Exchange energies carry information about the electron density, and far from an atom they carry little else. Let $n$ be the density at distance $r$ from the nucleus and $e_x$ the conventional exchange energy density, in which each electron interacts with its own exchange hole. The hole is a region from which exactly one electron's worth of charge is missing. When the electron is far out, the hole stays behind on the atom, at a distance of about $r$, so the exchange energy per electron is

$$\frac{e_x}{n}\approx-\frac{1}{2r}.$$

Neither the nuclear charge nor the number of shells appears in this limit.

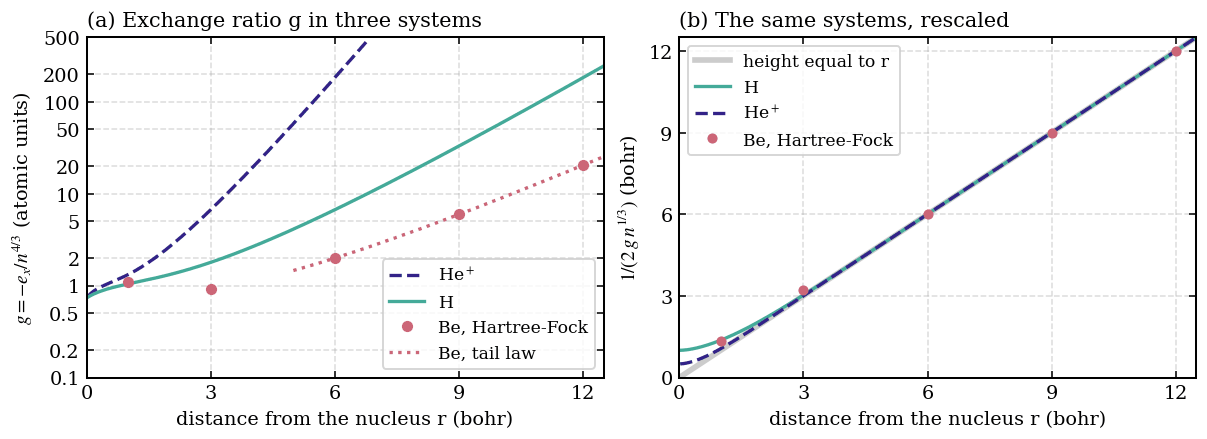

Panel (b) shows the limit being reached. Its height is $-n/(2e_x)$, written in terms of the ratio $g=-e_x/n^{4/3}$, and from about 6 bohr outwards all three systems lie on the grey line. H and He$^+$ are exact one-electron cases; beryllium is treated in Hartree-Fock theory, which omits correlation. On the line, $2g\,n^{1/3}=1/r$, and therefore

$$n\approx\frac{1}{(2gr)^3}.$$

Panel (a) has thus become a density meter, although no density is drawn in it.

Try it on beryllium at 6 bohr. The salmon point in panel (a) sits on a labelled grid line. Double that value, multiply by 6 bohr, cube the product and invert: the density is about $7\times10^{-5}$ bohr$^{-3}$. The Hartree-Fock density computed directly is $7.1\times10^{-5}$ bohr$^{-3}$.

Comparing two atoms is quicker still, because at equal $r$ the distance cancels:

$$\frac{n_\mathrm{Be}}{n_\mathrm{H}}\approx\left(\frac{g_\mathrm{H}}{g_\mathrm{Be}}\right)^3.$$

At 12 bohr, read the teal curve and the salmon point below it. Their ratio is about nine, so beryllium's density there exceeds hydrogen's by a factor of roughly 700. The atom with the *lower* $g$ has the denser tail. Repeat the reading at 6 bohr and the factor is only about 40. It grows with distance because beryllium's outermost electrons are less tightly bound than hydrogen's (orbital energy $-0.309$ hartree against $-0.5$), and a weakly bound orbital decays more slowly.

The cube also sets the price of moving inwards. At 1 bohr, beryllium's point in panel (b) stands clearly above the grey line: part of the hole now surrounds the electron, and $r$ no longer measures their separation. Using $r$ anyway multiplies the density by the cube of (point height)/$r$. Read the height and you will find an error of more than a factor of two. At 3 bohr the point is only about 7% too high, yet the cube turns this into a density nearly a quarter too large. Panel (b) thus marks the working range of the meter: where the points have settled on the line, $g$ and $r$ alone give the density.